Dear colleague,

At a common gate voltage, the narrow cells at the bottom of a tapered memory hole have a higher tunnel field than the wide cells at the top. For a uniform, uncharged dielectric shell of fixed thickness t around a channel of radius r, the sensitivity is

  S ≡ d ln F / d ln r = −1 + (t/R) / ln(R/r),  R = r + t.

I derive this twice, first from the field equation and then from an energy minimum combined with a change of scale. After that I list what each route assumes and apply the result to a thin stack with a high-permittivity blocking layer.

CONVENTIONS

The radial coordinate ρ is measured from the axis of the hole. The channel surface lies at ρ = r and the gate surface at ρ = R. Both are equipotentials: the channel is at zero potential and the gate at V > 0. V is thus the voltage across the dielectric itself. F is the magnitude of the electric field in the dielectric at the channel surface. The absolute permittivity of the dielectric is ε, and energies and charges are counted per unit length of channel. I abbreviate L = ln(R/r).

The taper enters through r: each cell is treated as a straight cylinder with its own local radius, while t and V are the same for all cells. The derivative S is therefore taken at fixed t and V, and R moves along with r.

FIRST DERIVATION: FIELD EQUATION

Step 1. Field profile. Draw a coaxial cylinder of radius ρ between the channel and the gate. The dielectric holds no charge, so by Gauss's law the electric flux through this cylinder is the same for every ρ. Per unit length the flux is 2πρ ε E(ρ), where E is the field magnitude. Equating it to its value at the channel surface gives

  2πρ ε E(ρ) = 2πr ε F, hence E(ρ) = F r/ρ.

Step 2. Voltage. The voltage is the integral of the field across the shell:

  V = ∫ᵣᴿ E(ρ) dρ = F r ∫ᵣᴿ dρ/ρ = F r ln(R/r).

The channel-surface field is therefore

  F = V / (r L).

The permittivity has dropped out.

Step 3. Logarithmic derivative. Take the logarithm:

  ln F = ln V − ln r − ln L.

With t fixed, dR/dr = 1. Since L = ln R − ln r,

  dL/dr = 1/R − 1/r = −t/(rR).

Multiplying the derivative of ln F by r, at fixed V, gives

  S = −1 − (r/L)(dL/dr)
   = −1 + (r/L) · t/(rR)
   = −1 + (t/R)/L.

This is the stated result. The term −1 comes from the concentration of flux on a smaller channel. The positive term comes from the change in the logarithm: on a narrower channel, a shell of the same thickness spans a larger ratio of radii, which offsets part of the gain.

SECOND DERIVATION: ENERGY MINIMUM AND CHANGE OF SCALE

This route solves no field equation and takes no derivative with respect to r. It obtains the r-dependence from the t-dependence by rescaling the cell.

Step 1. Energy principle. Among all radial potentials φ(ρ) with φ(r) = 0 and φ(R) = V, the physical one minimises the field energy

  W[φ] = πε ∫ᵣᴿ ρ (φ′)² dρ.

This is Dirichlet's principle, written for a cylinder.

Step 2. Scaling. Enlarge the cell by a factor s, so that r becomes sr and t becomes st, with V unchanged. To every admissible potential φ(ρ) of the old cell corresponds the admissible potential φ(ρ/s) of the new one. Its slope is smaller by the factor s, so (φ′)² falls by s², while the factors ρ and dρ each grow by s. The energy is unchanged. The minimising potential of the old cell is thus carried into that of the new one, and its slope at the channel surface is divided by s:

  F(sr, st) = F(r, t)/s.

Differentiate with respect to s and set s = 1:

  r ∂F/∂r + t ∂F/∂t = −F.

Here ∂/∂r is taken at fixed t, and ∂/∂t at fixed r. Division by F gives

  S = −1 − T, where T = ∂ ln F / ∂ ln t at fixed r.

What remains is the response of the field to a thicker shell on an unchanged channel.

Step 3. From energy to field. Let λ be the magnitude of the charge per unit length on the channel. For two conductors with opposite charges and voltage V between them, the energy is W = λV/2. The surface charge density on the channel has magnitude εF, so λ = 2πr εF. Together,

  F = W / (πε r V).

At fixed r and V the field is proportional to the minimum energy, and therefore

  T = ∂ ln W / ∂ ln t at fixed r.

Step 4. The minimum energy. Write the voltage as an integral of a product:

  V = ∫ᵣᴿ φ′ dρ = ∫ᵣᴿ (√ρ φ′)(1/√ρ) dρ.

The Cauchy–Schwarz inequality gives

  V² ≤ [∫ᵣᴿ ρ (φ′)² dρ] · [∫ᵣᴿ dρ/ρ] = (W[φ]/πε) · L.

Every admissible potential thus has an energy of at least πεV²/L. Equality holds when the two factors in the product are proportional, that is, when φ′ = c/ρ with a constant c. The boundary values fix c = V/L, so the bound is attained by an admissible potential, and

  W = πεV²/L.

A straight-line trial potential, φ = V(ρ − r)/t, illustrates the bound. Its energy is πεV²(r + t/2)/t, which is higher than πεV²/L because its slope is not proportional to 1/ρ.

Step 5. Assemble. At fixed r, ∂L/∂t = 1/R. Hence

  T = −(t/L)(∂L/∂t) = −(t/R)/L,

and Step 2 gives

  S = −1 − T = −1 + (t/R)/L.

The two routes agree. In the second, the term −1 is the response to enlarging the whole cell, and the positive term removes the part of that response that came from enlarging t.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:
• The channel and gate surfaces are coaxial, circular equipotentials.
• The field is radial, so neighbouring gates and the slope of the hole wall contribute no axial field.
• The dielectric is uncharged, and its permittivity is positive, uniform and independent of the field.
• t and V are the same for the cells being compared.

The first route uses these premises through Gauss's law at every radius. Absence of charge makes the flux constant, and uniform permittivity turns constant flux into a field proportional to 1/ρ. The route needs no energy principle and no scaling property.

The second route uses them through the quadratic energy. It needs Dirichlet's principle, the relation W = λV/2, and the boundary relation between field and charge at the channel surface. Its scaling step also needs r and t to be the sole lengths in the problem. 

SIGN, LIMIT AND TREND

The sign of S follows from the integral for L. Inside the shell 1/ρ > 1/R, so

  L = ∫ᵣᴿ dρ/ρ > t/R.

The ratio (t/R)/L therefore lies between 0 and 1, and

  −1 < S < 0.

A slightly smaller channel radius raises the field, by a smaller fraction than that by which the radius falls.

With x = t/r the result reads

  S = −1 + x/[(1 + x) ln(1 + x)].

For small x, x/(1 + x) = x − x² + … and ln(1 + x) = x − x²/2 + …, so their ratio is 1 − x/2 + … and S → −t/(2r). In the flat limit the sensitivity vanishes.

The magnitude of S grows as the cell narrows. To see this, consider the inverse of the ratio, g(x) = (1 + x) ln(1 + x)/x. Its derivative is

  g′(x) = [x − ln(1 + x)]/x²,

which is positive for x > 0. The ratio 1/g thus falls as x rises, and S = −1 + 1/g moves towards −1. The same step in ln r therefore changes ln F more near the bottom of the hole than near the top.

A THIN STACK WITH A HIGH-PERMITTIVITY BLOCKING LAYER

Take a model stack of physical thickness 12 nm. Its outer part is a blocking layer of assumed thickness d₂ = 5 nm and assumed relative permittivity 10. The inner part, which comprises the tunnel and trap layers, has thickness d₁ = 7 nm and one assumed relative permittivity, 4. Let κ be the ratio of the inner to the blocking permittivity, here 0.400.

The equivalent thickness replaces the blocking layer by a layer of the inner dielectric that would carry the same voltage in a flat capacitor at the same displacement:

  t = d₁ + κ d₂ = 9 nm.

This t enters the formula for S. The radius R = r + t is then the outer radius of the equivalent shell, while the physical hole has the larger radius H = r + d₁ + d₂. Because the physical thickness is fixed, dH = dr, and the sensitivity to the hole radius is

  d ln F / d ln H = (H/r) S.

Let the hole radius be 60 nm at the top cell and 45 nm at the bottom cell, with V = 9 V across each stack. The equivalent-thickness model gives:

Top cell
  channel radius r = 48 nm
  field F = 1.091 V/nm
  S = −0.0812

Bottom cell
  channel radius r = 33 nm
  field F = 1.131 V/nm
  S = −0.111
  d ln F / d ln H = −0.152

The bottom field exceeds the top field by 3.65 %. The mean slope between the two cells, ln(F_bottom/F_top)/ln(r_bottom/r_top), is −0.0957. It lies between the two local values of S, as the trend derived above requires.

At fixed geometry F is proportional to V. To give the bottom cell the same tunnel field as the top cell, the voltage across its stack must therefore be lowered from 9 V to 8.683 V.

WHAT THE EQUIVALENT THICKNESS CHANGES

The equivalent thickness was defined for a flat capacitor, so I check it against the layered cylinder. Let a = r + d₁ be the radius of the interface and H the hole radius. With no charge at the interface, the flux is continuous. The field is F r/ρ in the inner layer and κF r/ρ in the blocking layer. Integration gives

  V = F r G,  G = ln(a/r) + κ ln(H/a).

Differentiating ln F = ln V − ln r − ln G at fixed d₁, d₂ and V gives

  S_layered = −1 + [d₁/a + κ r d₂/(aH)] / G.

This is again negative. The first term in the bracket is smaller than ln(a/r), by the same argument as for L. The second is smaller than κ d₂/H, because r < a, and that in turn is smaller than κ ln(H/a). The bracket is thus smaller than G, and narrow cells keep the higher field.

The two models differ in the logarithm. For κ < 1,

  ln[(a + κd₂)/a] = κ ∫₀^d₂ du/(a + κu) > κ ∫₀^d₂ du/(a + u) = κ ln(H/a).

The equivalent shell therefore has the larger logarithm and, at the same V, the lower channel field.

For the bottom cell the layered formulas give F = 1.139 V/nm and S = −0.116, against 1.131 V/nm and −0.111 from the equivalent thickness. The layered field at the bottom exceeds that at the top by 3.82 %, against 3.65 % in the equivalent model. In this model stack the equivalent thickness thus keeps the sign of the taper effect and understates its size.

The layered cylinder has a more negative sensitivity than the equivalent shell at every hole radius from the bottom cell to the top cell. The figure plots S_layered and S against H, with d₁ = 7 nm, d₂ = 5 nm and κ = 0.400 held fixed. Both curves stay below zero and fall further as the hole narrows.

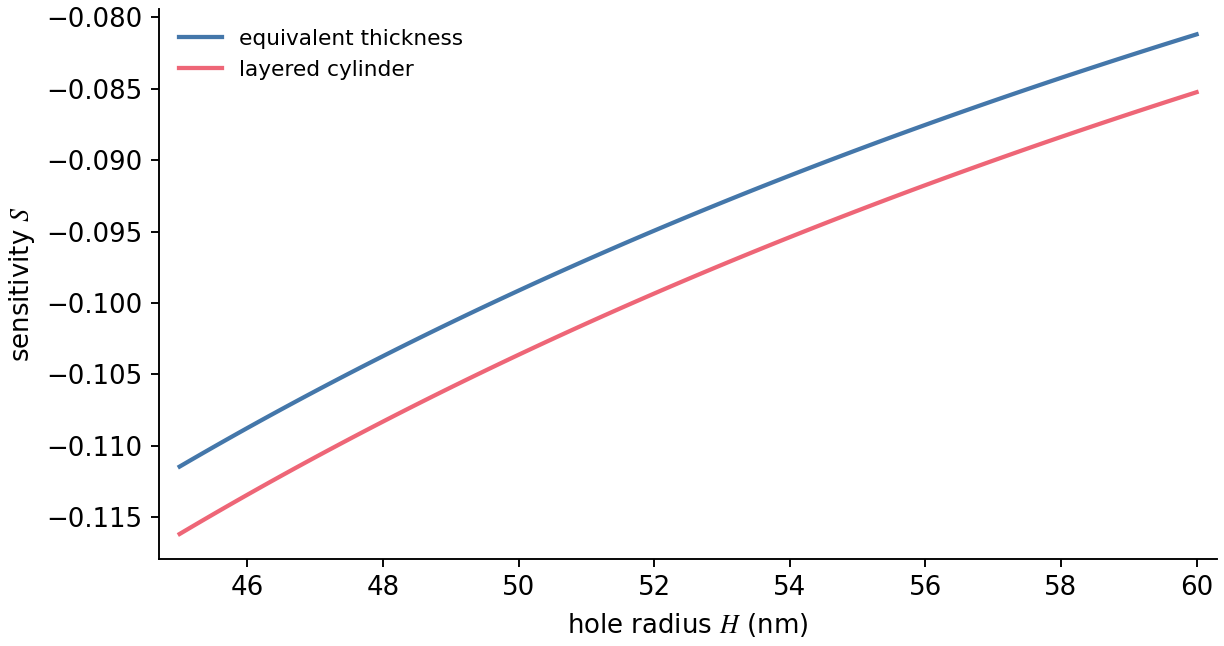

